# Screening voltage of a SiC MOSFET gate oxide from effective oxide thinning

A screening pulse is a short gate stress above the use voltage that breaks down weak oxides before the devices are shipped. The six problems below find how high the pulse has to be, what it does to the devices that survive it, and what follows for a SiC MOSFET with a gate drive of 18 V.

## Premises and notation

1. **Effective thinning.** The intact oxide has thickness $d_\mathrm{ox}$. A defect behaves like a patch of intact oxide with a smaller effective thickness $d_\mathrm{eff}$, written $d$ below. The gate voltage $V>0$ is taken to drop entirely across the oxide, so the field at the defect is $V/d$.
2. **Lifetime law.** At constant voltage a fresh patch breaks down after the time
$$\tau(V,d)=t_0\exp\left(-\frac{gV}{d}\right).\tag{1}$$
The prefactor $t_0$ and the field acceleration factor $g>0$, a length per voltage, are the same for all patches. Patches of equal $d$ have equal lifetimes.
3. **Linear damage.** Under a varying voltage a patch accumulates the damage $D=\int dt/\tau(V(t),d)$ and breaks down when $D$ reaches 1. Damage does not heal, and a device fails with its first patch.
4. **Stress history.** A rectangular pulse of height $V_s$ and length $t_s$ is followed by continuous use at $V_u$ for the required life $t_L$. Both take place at the same temperature and polarity, with the same $t_0$ and $g$. Every device that breaks down during the pulse is discarded.
5. **Order of the times.** We require $0<t_s<t_L$ and $t_s+t_L<t_0$.

Two natural logarithms recur:

$$a=\ln\frac{t_0}{t_s},\qquad b=\ln\frac{t_0}{t_L}.$$

Premise 5 gives $a>b>0$.

## Problem 1. Which defects fail in a given time?

A fresh oxide is held at voltage $V$ for a time $t<t_0$. Find the effective thicknesses that break down, and apply the result to the use condition and to the pulse.

**Solution.** At constant voltage the damage is $t/\tau$, so a patch fails if $\tau(V,d)\le t$. Taking the logarithm of Eq. (1) turns this into

$$\frac{gV}{d}\ge\ln\frac{t_0}{t}.$$

The right side is positive because $t<t_0$. We can therefore divide by it and keep the direction of the inequality:

$$d\le\frac{gV}{\ln(t_0/t)}.\tag{2}$$

A constant stress thus divides the defects at a cutoff thickness: those at or below it fail, and those above it survive. The cutoffs for use without screening and for the pulse are

$$d_L=\frac{gV_u}{b},\qquad d_s=\frac{gV_s}{a}.\tag{3}$$

## Problem 2. The screening condition

Find the lowest pulse voltage that removes every defect that would fail within $t_L$ at $V_u$ in an unscreened device. How does it depend on the oxide parameters?

**Solution.** The defects to be removed fill the interval $0<d\le d_L$, and the pulse removes the interval $0<d\le d_s$. The second contains the first if $d_s\ge d_L$. Inserting Eq. (3) and cancelling $g$ gives

$$\boxed{\;\frac{V_s}{V_u}\ge\frac{\ln(t_0/t_s)}{\ln(t_0/t_L)}\;}\tag{4}$$

The lowest screening voltage is $V_\mathrm{min}=V_u\,a/b$. Below it, the defects with $d_s<d\le d_L$ pass the pulse and then fail in use. At or above it, every survivor has $\tau(V_u,d)>t_L$. If the damage done to survivors is neglected, no screened device fails within its life.

Since $a=b+\ln(t_L/t_s)$, the ratio can be written

$$\frac{V_\mathrm{min}}{V_u}=1+\frac{\ln(t_L/t_s)}{b}.\tag{5}$$

It exceeds 1 and contains neither $g$ nor $d_\mathrm{ox}$ nor the distribution of defects. A longer pulse lowers it. The oxide enters through $t_0$, and because $a$ and $b$ both have unit slope in $\ln t_0$,

$$\frac{\partial (a/b)}{\partial\ln t_0}=-\frac{a-b}{b^2}<0.\tag{6}$$

An overestimate of $t_0$ therefore yields a screening voltage that is too low.

## Problem 3. Damage to the survivors

Now keep the damage done by the pulse. For $V_s=mV_\mathrm{min}$ with a margin $m\ge1$, find the survivors that fail in use and bound the width of their thickness range.

**Solution.** By Eqs. (1) and (3), the pulse and the full service life contribute the damages

$$D_s(d)=\frac{t_s}{\tau(V_s,d)}=e^{-a(1-d_s/d)},\qquad D_u(d)=\frac{t_L}{\tau(V_u,d)}=e^{-b(1-d_L/d)}.$$

A survivor has the remaining life $\tau(V_u,d)\,[1-D_s(d)]$. This tends to zero as $d$ approaches $d_s$ from above, so a defect that barely survives the pulse fails early in use.

The sum $D_s+D_u$ falls strictly as $d$ grows. It exceeds 1 at $d=d_s$ and tends to $(t_s+t_L)/t_0<1$ as $d\to\infty$. Hence it equals 1 at a single thickness $d_*>d_s$, and the survivors that fail in use are those with $d_s<d\le d_*$.

Define $y=1-d_s/d_*$. Equation (3) gives $d_s=m\,d_L$, so $d_L/d_*=(1-y)/m$. The condition $D_s+D_u=1$ becomes

$$e^{-ay}+\varepsilon\,e^{-by/m}=1,\qquad \varepsilon=e^{-b(1-1/m)}.\tag{7}$$

Here $\varepsilon=D_u(d_s)$ is the service damage of a defect at the screening cutoff. The width of the failing band is

$$d_*-d_s=\frac{d_s\,y}{1-y}.\tag{8}$$

To bound $y$, note that $0<b/m<a$ and $y>0$ imply $e^{-ay}<e^{-by/m}<1$. Replacing $e^{-by/m}$ in Eq. (7) by each of these limits gives $(1+\varepsilon)e^{-ay}<1$ and $e^{-ay}+\varepsilon>1$. For $m>1$, where $\varepsilon<1$, it follows that

$$\frac{\ln(1+\varepsilon)}{a}<y<\frac{-\ln(1-\varepsilon)}{a}.\tag{9}$$

To first order in $\varepsilon$ both bounds equal $\varepsilon/a$. Raising the margin lowers $\varepsilon$ and with it both bounds, but the band keeps a nonzero width. At $m=1$ we have $\varepsilon=1$, and $y$ is the root of $e^{-ay}+e^{-by}=1$.

## Problem 4. The upper limit set by the intact oxide

The pulse may use up at most a fraction $\eta<1$ of the life of the intact oxide. Find the highest allowed voltage and the condition under which it is compatible with Eq. (4).

**Solution.** The requirement $D_s(d_\mathrm{ox})\le\eta$ reads $-a+gV_s/d_\mathrm{ox}\le\ln\eta$, so

$$V_s\le V_\mathrm{max}=\frac{d_\mathrm{ox}}{g}\,(a+\ln\eta).\tag{10}$$

A window of allowed voltages exists if $V_\mathrm{min}\le V_\mathrm{max}$. With $V_\mathrm{min}=a\,d_L/g$ this becomes

$$\frac{d_L}{d_\mathrm{ox}}\le1+\frac{\ln\eta}{a}.\tag{11}$$

The intact oxide must also last through service. For every voltage in the window a sufficient condition is

$$\eta+D_u(d_\mathrm{ox})<1.\tag{12}$$

The total damage at $d_\mathrm{ox}$ is then below 1. Because the total damage falls with $d$, this places $d_*$ below $d_\mathrm{ox}$.

## Problem 5. Yield loss and failures in use

Assume that a fraction $p$ of the devices contains one defect each, with $d$ distributed uniformly between 0 and $d_\mathrm{ox}$, and that the rest are intact. Let $V_s$ lie in the window and let Eq. (12) hold. Find the fraction that fails in use without screening, the fraction discarded by the screen, and the fraction of shipped devices that fails in use.

**Solution.** A thickness interval of width $\Delta d$ holds the fraction $p\,\Delta d/d_\mathrm{ox}$ of all devices. The unscreened failure fraction $P_0$ and the yield loss $Y$ are therefore

$$P_0=p\,\frac{d_L}{d_\mathrm{ox}},\qquad Y=p\,\frac{d_s}{d_\mathrm{ox}}=mP_0.\tag{13}$$

The excess $(m-1)P_0$ consists of discarded devices that would have lasted without screening. This is the cost of the margin.

The shipped devices make up the fraction $1-Y$, and those that fail have their defect in the band of Eq. (8). Their share of the shipped devices is

$$P_1=\frac{p\,(d_*-d_s)}{d_\mathrm{ox}\,(1-Y)}=\frac{Y}{1-Y}\,\frac{y}{1-y}.\tag{14}$$

## Problem 6. A SiC MOSFET screened for 1 s

A SiC MOSFET is to run at a gate voltage of 18 V for 20 years, with one year counted as 3.156 × 10⁷ s. The pulse lasts 1 s. Describe the gate oxide by a model with the following assumed parameters, so that all results belong to this model.

| Assumed parameter | Value |
|---|---|
| Prefactor $t_0$ | 1.0 × 10¹⁶ s |
| Field acceleration factor $g$ | 35 nm/V |
| Oxide thickness $d_\mathrm{ox}$ | 50 nm |
| Damage budget $\eta$ | 0.01 |
| Defective fraction $p$ | 0.01 |

(a) Find the window of screening voltages. (b) Find how it moves if $t_0$ is ten times larger or smaller at fixed $g$ and $d_\mathrm{ox}$. (c) Compare a screen at $V_\mathrm{min}$ with one at 44 V.

**Solution.**

**(a)** The life $t_L$ is 6.31 × 10⁸ s, which gives $a$ = 36.84 and $b$ = 16.58. Equation (4) requires $V_s/V_u\ge$ 2.22, so $V_\mathrm{min}$ = **40.0 V**. By Eq. (3), this pulse removes all defects up to $d_L$ = 38.0 nm.

The ratio $d_L/d_\mathrm{ox}$ is 0.760, below the limit of 0.875 in Eq. (11), so the window exists. Equation (10) puts its upper end at $V_\mathrm{max}$ = 46.1 V. The intact oxide accumulates a service damage $D_u(d_\mathrm{ox})$ of 0.0187, which satisfies Eq. (12).

**(b)** With $t_0$ ten times larger, the window widens and runs from 37.3 V to 49.3 V. With $t_0$ ten times smaller, $V_\mathrm{min}$ rises to 43.5 V, in the direction given by Eq. (6), while $V_\mathrm{max}$ falls to 42.8 V. The window is then closed: no pulse of this length meets both Eq. (4) and the damage budget.

The two limits approach each other as $t_0$ decreases and cross at $t_0$ = 1.3 × 10¹⁵ s, so allowed voltages lie between the curves only to the right of this point. The curves are $V_\mathrm{min}$ from Eq. (4) and $V_\mathrm{max}$ from Eq. (10) for a 1 s pulse and 20 years at 18 V, with $g$, $d_\mathrm{ox}$ and $\eta$ held at their assumed values.

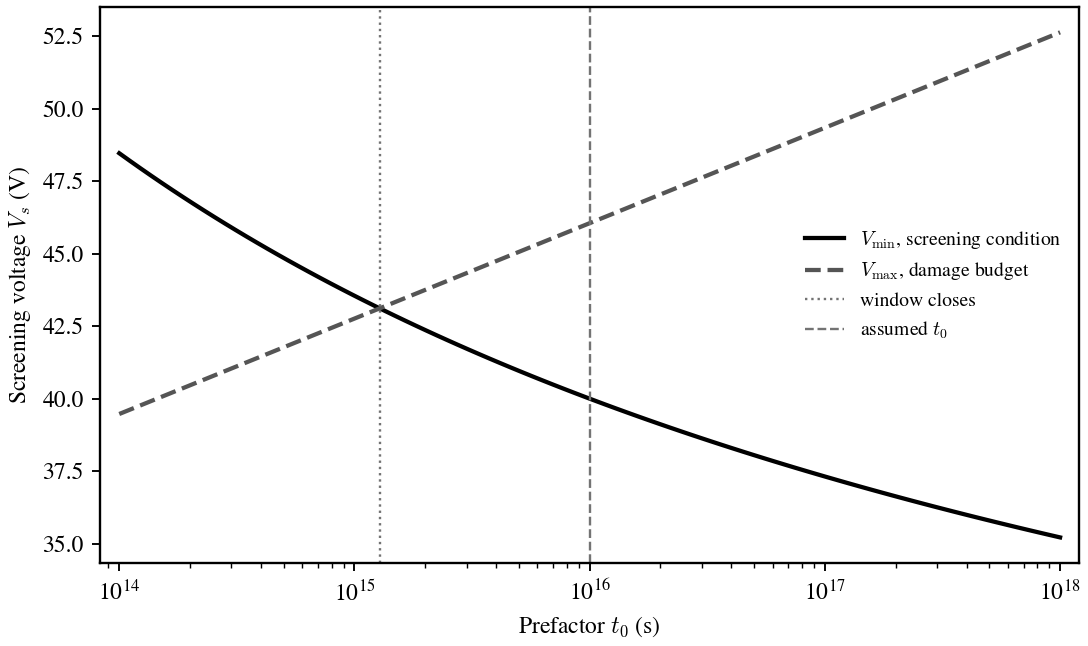

**(c)** For the original $t_0$, both voltages lie in the window. Without screening, Eq. (13) gives a failure fraction $P_0$ of 0.760 %. Solving Eq. (7) numerically and using Eqs. (8), (13) and (14) gives:

| Quantity | Screen at 40.0 V | Screen at 44 V |
|---|---|---|
| Margin $m$ | 1 | 1.10 |
| Cutoff $d_s$ (nm) | 38.0 | 41.8 |
| $\varepsilon$ | 1 | 0.222 |
| $y$ | 0.0274 | 0.00613 |
| Band width $d_*-d_s$ (nm) | 1.07 | 0.258 |
| Pulse damage $D_s(d_\mathrm{ox})$ | 1.45 × 10⁻⁴ | 0.00238 |
| Yield loss $Y$ (%) | 0.760 | 0.836 |
| Failures in use $P_1$ (%) | 0.0216 | 0.00520 |

At 44 V the root $y$ lies between the bounds 0.00543 and 0.00680 of Eq. (9).

In this model, a 1 s pulse at 40.0 V removes every defect that would have failed within 20 years at 18 V. With the damage to survivors counted, it lowers the failure fraction in use by a factor of 35. Raising the pulse to 44 V increases that factor to 146 and discards a further 0.0760 % of all devices.